# Spherical random-bond random-field model: a closed solution in guided steps

Pause at each **Predict** and write down your answer before reading the lines below it.

## 1. Premises and conventions

There are $N$ sites. Site $i$ carries a real, dimensionless polarisation variable $S_i$, the component along the applied field. The energy is

$$H=-\tfrac12\sum_{i,j}K_{ij}S_iS_j-\sum_i(h_i+E)S_i ,$$

where the double sum runs over all ordered pairs, including $i=j$. The premises are:

1. **Bonds.** $K=(J_0/N)\,ee^{T}+W$, where $e$ is the column of $N$ ones and $J_0\ge 0$. The matrix $W$ is symmetric. Its entries with $i\le j$ are independent Gaussians of mean zero, with variance $J^2/N$ off the diagonal and $2J^2/N$ on it, and $J>0$.
2. **Fields.** The $h_i$ are independent Gaussians of mean zero and variance $\Delta>0$, independent of $W$.
3. **Quenched disorder.** $W$ and $h$ are fixed while the $S_i$ are in thermal equilibrium at temperature $T>0$.
4. **Spherical constraint.** The thermal averages obey $\frac1N\sum_i\langle S_i^2\rangle=1$.
5. **Order of limits.** First $N\to\infty$ at $E>0$ and $\Delta>0$. Then $E\to0^+$. Where stated, $\Delta\to0^+$ comes last.

The quantities $J_0$, $J$, $h_i$ and $E$ are energies, so $E$ stands for field times dipole moment, and $\Delta$ is an energy squared. With $\beta=1/kT$, define

$$P=\frac1N\sum_i\langle S_i\rangle,\qquad q=\frac1N\sum_i\langle S_i\rangle^2 .$$

$P$ measures uniform polarisation. $q$ also counts frozen polarisation whose sign varies from site to site. The aim is a closed pair of equations for $P$ and $q$.

## 2. The constraint makes the problem Gaussian

Among distributions with given mean energy and given $\sum_i\langle S_i^2\rangle$, the one of largest entropy is proportional to $\exp[-\beta(H+\tfrac z2\sum_iS_i^2)]$. The multiplier $z$ is fixed by the constraint. With $A=z-K$ and $b=h+Ee$, the exponent is $-\beta(\tfrac12S^TAS-b^TS)$.

**Predict.** What are the mean and the covariance of $S$?

Complete the square, with $m=A^{-1}b$:

$$\tfrac12S^TAS-b^TS=\tfrac12(S-m)^TA(S-m)-\tfrac12b^TA^{-1}b .$$

If $A$ is positive definite, $S$ is therefore Gaussian with mean $m$ and covariance $kT\,A^{-1}$. Since $\langle S_i^2\rangle$ is variance plus squared mean, the constraint reads

$$1=\frac{kT}{N}\,\mathrm{tr}\,A^{-1}+q,\qquad q=\frac1N m^Tm. \tag{1}$$

What remains is to evaluate a trace and a squared length for large $N$.

## 3. What the random bonds contribute

Let $R=(z-W)^{-1}$ with $z>2J$. By Wigner's semicircle law, the eigenvalue density of $W$ tends to

$$\rho(\lambda)=\frac{\sqrt{4J^2-\lambda^2}}{2\pi J^2},\qquad |\lambda|\le2J,$$

and for this Gaussian ensemble the largest eigenvalue tends to $2J$. Define

$$G(z)=\int\frac{\rho(\lambda)\,d\lambda}{z-\lambda},\qquad D(z)=\int\frac{\rho(\lambda)\,d\lambda}{(z-\lambda)^2}=-\frac{dG}{dz}.$$

These are the limits of $\frac1N\mathrm{tr}\,R$ and $\frac1N\mathrm{tr}\,R^2$.

### Evaluating $G$

Put $\lambda=2J\cos\theta$, which turns $\rho\,d\lambda$ into $\frac2\pi\sin^2\theta\,d\theta$ on $0<\theta<\pi$. Write $z=J(y+1/y)$ with $0<y<1$. Then

$$G=\frac{2y}{\pi J}\int_0^\pi\frac{\sin^2\theta\,d\theta}{1-2y\cos\theta+y^2}.$$

The real part of $(1+w)/(1-w)=1+2\sum_{n\ge1}w^n$ at $w=ye^{i\theta}$ gives

$$\frac{1-y^2}{1-2y\cos\theta+y^2}=1+2\sum_{n\ge1}y^n\cos n\theta .$$

**Predict.** Which terms of this series survive multiplication by $\sin^2\theta=\frac12(1-\cos2\theta)$ and integration?

The constant and the $n=2$ term survive, by orthogonality of the cosines. They give $\frac\pi2-\frac\pi2y^2$. Dividing by $1-y^2$ shows that the integral equals $\pi/2$, so $G=y/J$. Hence $JG<1$ and

$$z=\frac1G+J^2G. \tag{2}$$

Differentiation gives $dz/dG=J^2-1/G^2$, and therefore

$$D=-\frac{dG}{dz}=\frac{G^2}{1-J^2G^2}. \tag{3}$$

### Quadratic forms become traces

The probability density of $W$ is proportional to $\exp[-N\,\mathrm{tr}\,W^2/(4J^2)]$. It is unchanged by any rotation $W\to OWO^T$, so the eigenvectors of $W$ are oriented uniformly. Seen from the eigenbasis, a fixed vector $v$ is its length times a uniformly distributed unit vector $u$.

A vector of $N$ independent standard Gaussians is $ru$ with $r$ independent of $u$. Its moments give $\overline{r^4}=3N+N(N-1)=N(N+2)$. Consequently

$$\overline{u_a^2}=\frac1N,\qquad \overline{u_a^4}=\frac{3}{N(N+2)},\qquad \overline{u_a^2u_b^2}=\frac1{N(N+2)}\quad(a\ne b).$$

For numbers $f_a$, the sum $\sum_af_au_a^2$ thus has mean $[f]=\frac1N\sum_af_a$ and variance

$$\frac{2}{N+2}\left([f^2]-[f]^2\right).$$

The variance vanishes as $N\to\infty$ when the $f_a$ are bounded. Because $z>2J$, this covers $f=(z-\lambda)^{-1}$ and $f=(z-\lambda)^{-2}$. Since $e^Te/N=1$ and $h^Th/N\to\Delta$,

$$\frac{e^TRe}N\to G,\qquad\frac{e^TR^2e}N\to D,\qquad\frac{h^TR^2h}N\to\Delta D. \tag{4}$$

**Predict.** What happens to the mixed forms $e^TRh/N$ and $e^TR^2h/N$?

At fixed $W$ they have mean zero over $h$. Their variances are $\Delta\,e^TR^2e/N^2$ and $\Delta\,e^TR^4e/N^2$, which are of order $1/N$. Both forms tend to zero.

## 4. The equation for $P$

The mean obeys $(z-K)m=h+Ee$. The uniform part of the bonds acts on it as $(J_0/N)e\,e^Tm=J_0Pe$. Moving this term to the right gives

$$(z-W)m=h+Le,\qquad L=E+J_0P, \tag{5}$$

so that $m=Rh+L\,Re$.

**Predict.** Project this on $e/N$. What is left?

The mixed form drops out and (4) leaves

$$P=GL=G\,(J_0P+E). \tag{6}$$

This step requires $J_0G\ne1$, so that $L$ stays finite. The positivity of $A$ requires $J_0G<1$, as follows. The determinant identity for a rank-one change is

$$\det A=\det(z-W)\left(1-\frac{J_0}{N}e^TRe\right).$$

For large $z$ the matrix $A$ is positive definite. As $z$ is lowered, it remains so until this determinant first vanishes. $G$ decreases with $z$, so in the limit the admissible range is $z>2J$ together with $J_0G<1$.

## 5. The equation for $q$

**Predict.** Square $m=Rh+L\,Re$ and divide by $N$. Which two terms survive?

The mixed term vanishes, and (4) gives

$$q=(\Delta+L^2)\,D. \tag{7}$$

Insert (3), multiply by $1-J^2G^2$, and use $GL=P$:

$$q-J^2G^2q=G^2\Delta+P^2 . \tag{8}$$

One quantity is still open: the trace in (1). The Sherman–Morrison formula gives

$$A^{-1}=R+\frac{J_0}{N}\,\frac{R\,ee^TR}{1-J_0e^TRe/N}.$$

The trace of the second term is $J_0(e^TR^2e/N)/(1-J_0e^TRe/N)$, which stays finite as $N\to\infty$. Divided by $N$, it vanishes. So $\frac1N\mathrm{tr}A^{-1}\to G$, and (1) becomes $1=kTG+q$, that is

$$G=\beta(1-q). \tag{9}$$

Substituting (9) in (6) and (8) yields the closed pair

$$\boxed{P=\beta(1-q)(J_0P+E)}$$

$$\boxed{q=\beta^2(1-q)^2(J^2q+\Delta)+P^2}$$

## 6. Selecting the root

The boxed equations are nonlinear, so the admissible root has to be identified. Equation (6) gives $L=E/(1-J_0G)$. With (3) and (7), the constraint $kTG+q=1$ becomes $F(G)=1$, where

$$F(G)=kTG+\frac{G^2}{1-J^2G^2}\left[\Delta+\frac{E^2}{(1-J_0G)^2}\right]. \tag{10}$$

The admissible range is $0<G<G_{\max}$, where $G_{\max}$ is the smaller of $1/J$ and $1/J_0$ (and is $1/J$ if $J_0=0$).

**Predict.** How many roots does $F(G)=1$ have in this range?

Every factor in (10) that varies with $G$ increases with $G$. $F$ starts at zero and diverges at $G_{\max}$, so there is one root.

This also justifies taking $N\to\infty$ before solving for $z$. At finite $N$ the right side of (1) decreases as $z$ rises, because every eigenvalue of $A$ rises. Monotone functions that converge at each point to a strictly monotone continuous limit have roots that converge as well.

## 7. Removing the field: is there polar order?

At $E=0$ the function becomes

$$F_0(G)=kTG+\frac{\Delta G^2}{1-J^2G^2}.$$

**Case $J_0\le J$.** $F_0$ diverges at $G=1/J$, so $F_0=1$ has a root $G_0<1/J\le1/J_0$ (for $J_0=0$ the last bound is absent). Since $F\ge F_0$, the root at finite $E$ lies at or below $G_0$. Then $1-J_0G$ stays above a positive bound, the field term in (10) vanishes as $E\to0^+$, and $G\to G_0$. From (6), $P=GE/(1-J_0G)\to0$. There is no polar order at any $T>0$.

**Case $J_0>J$.** The range now ends at $G=1/J_0$, where $F_0$ is finite:

$$F_0(1/J_0)=\frac{kT}{J_0}+\frac{\Delta}{J_0^2-J^2}.$$

**Predict.** What happens to the root if this value is below 1?

At any fixed $G<1/J_0$, $F(G)$ tends to $F_0(G)<1$, so the root eventually lies above that $G$. Hence it is driven to the end point, $G\to1/J_0$. If the value exceeds 1, the argument of the first case applies and $P\to0$. The boundary is $F_0(1/J_0)=1$:

$$\boxed{kT_c=J_0\left[1-\frac{\Delta}{J_0^2-J^2}\right]}$$

A positive $T_c$ requires $\Delta<J_0^2-J^2$. The condition for polar order is therefore

$$\boxed{J_0^2>J^2+\Delta}$$

Below $T_c$, equation (9) with $G=1/J_0$ gives $q=1-kT/J_0$. Equation (8) then gives

$$P^2=q\left(1-\frac{J^2}{J_0^2}\right)-\frac{\Delta}{J_0^2}
=\left(1-\frac{J^2}{J_0^2}\right)\left[q-\frac{\Delta}{J_0^2-J^2}\right].$$

The bracket equals $(1-kT/J_0)-(1-kT_c/J_0)$, so

$$P^2=\left(1-\frac{J^2}{J_0^2}\right)\frac{k(T_c-T)}{J_0}. \tag{11}$$

The polarisation rises continuously from zero at $T_c$, and $E\to0^+$ selects its positive sign.

## 8. Linear response without polar order

Wherever $P\to0$ and $J_0G_0<1$, divide (6) by $E$ and let $E\to0^+$. The linear susceptibility $\chi_1=\lim P/E$ is

$$\boxed{\chi_1=\frac{\beta(1-q)}{1-\beta J_0(1-q)}}$$

with $q$ taken at zero field. If $J_0^2>J^2+\Delta$, it diverges as $T$ falls to $T_c$, because $J_0G_0\to1$ there.

**Predict.** What is $\chi_1$ for $T\to0$ when $J_0^2<J^2+\Delta$?

The thermal term in $F_0$ vanishes, and $\Delta G^2=1-J^2G^2$ gives $G=1/\sqrt{J^2+\Delta}$. Hence

$$\chi_1(T\to0)=\frac{1}{\sqrt{J^2+\Delta}-J_0}. \tag{12}$$

It is finite, and it diverges as $J_0$ approaches the threshold for polar order from below.

## 9. Removing the random fields: the glass

Take $J_0\le J$ and let $\Delta\to0^+$. The state has $P=0$ and satisfies $F_0(G)=1$.

**Predict.** Equation (8) reduces to $q(1-J^2G^2)=0$. Which factor vanishes?

For $kT>J$ the root tends to $G=1/kT<1/J$, so the second factor is nonzero and $q=0$. For $kT<J$, any fixed $G<1/J$ has $F_0(G)\to kTG<1$, so the root is driven to $G=1/J$. The second factor vanishes, and (9) gives

$$\boxed{q=1-\frac{kT}{J}\qquad(kT<J,\ J_0\le J,\ \Delta\to0^+)}$$

Here $q>0$ while $P=0$: the sites are frozen without uniform polarisation. If $J_0<J$, setting $G=1/J$ in the susceptibility gives the temperature-independent value $\chi_1=1/(J-J_0)$ in this phase.

## 10. Illustration: crossing the threshold with Ti content

Consider a model of the solid solution $(1-x)\,\mathrm{Pb(Mg_{1/3}Nb_{2/3})O_3}$–$x\,\mathrm{PbTiO_3}$, in which $x$ is the fraction of B sites occupied by Ti. All energies here are assumed parameters, so the results belong to the model:

- bond spread $J=$ 20 meV;
- random-field spread $\sqrt\Delta=$ 10 meV;
- mean coupling $J_0(x)=J_a+J_bx$, with $J_a=$ 16 meV and $J_b=$ 60 meV.

$J$ and $\Delta$ are assumed not to depend on $x$.

**Predict.** Is the threshold reached at $J_0=J$ or at a larger $J_0$?

At a larger one, since $\Delta>0$. The threshold is $J_0=\sqrt{J^2+\Delta}=$ 22.4 meV, which is reached at

$$x^*=\frac{\sqrt{J^2+\Delta}-J_a}{J_b}.$$

This gives $x^*=$ 0.106. Now compare a composition on each side at $T=$ 200 K.

**Below the threshold, $x=$ 0.05.** The mean coupling is $J_0=$ 19.0 meV, so there is no polar order at any $T>0$. With $P=0$, solving $F_0(G)=1$ gives $q=$ 0.344, and the susceptibility is $\chi_1=$ 0.137 meV$^{-1}$. For $T\to0$, equation (12) gives 0.298 meV$^{-1}$.

**Above the threshold, $x=$ 0.2.** The mean coupling is $J_0=$ 28.0 meV. The formula for $T_c$ gives 240 K, so the chosen temperature lies in the polar phase. There $q=1-kT/J_0=$ 0.384, and (11) gives $P=$ 0.247.

The onset itself follows by differentiating $kT_c$ with respect to $J_0$ at the threshold:

$$\left.\frac{dT_c}{dx}\right|_{x^*}=\frac{2J_b}{k}\,\frac{J^2+\Delta}{\Delta}.$$

$T_c$ therefore leaves zero with a finite slope, here 69.6 K per percentage point of Ti. In this model, raising the Ti content through $x^*$ replaces a frozen state with $P=0$ by one with uniform polarisation at low temperature.

How much Ti does polar order need at a given temperature? The plot shows $T_c$ against $x$ for $J=$ 20 meV, $\sqrt\Delta=$ 10 meV, $J_a=$ 16 meV and $J_b=$ 60 meV, drawn as zero below $x^*$, where there is no polar order at any $T>0$. The curve rises from zero at $x^*$ and meets the line at 200 K only at a larger $x$, so at that temperature polar order needs more Ti than the threshold value.

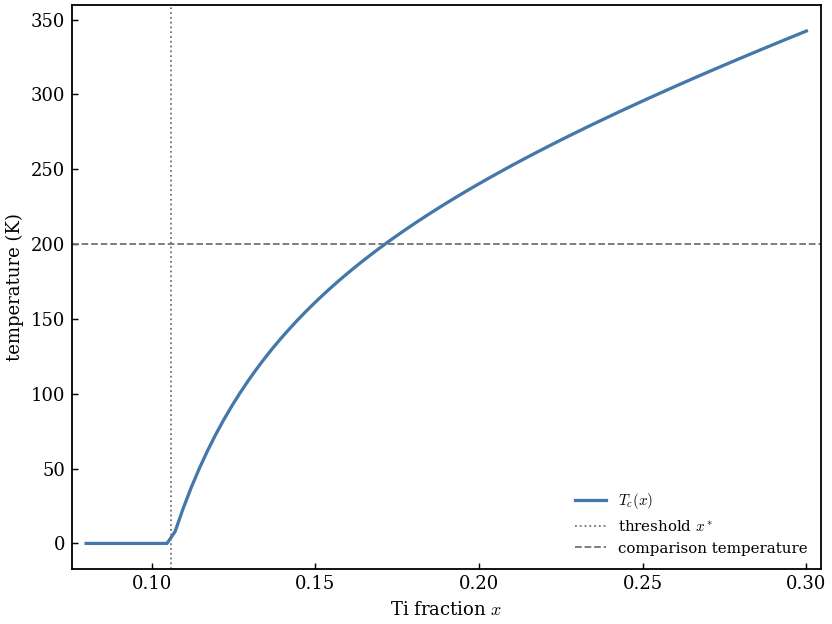

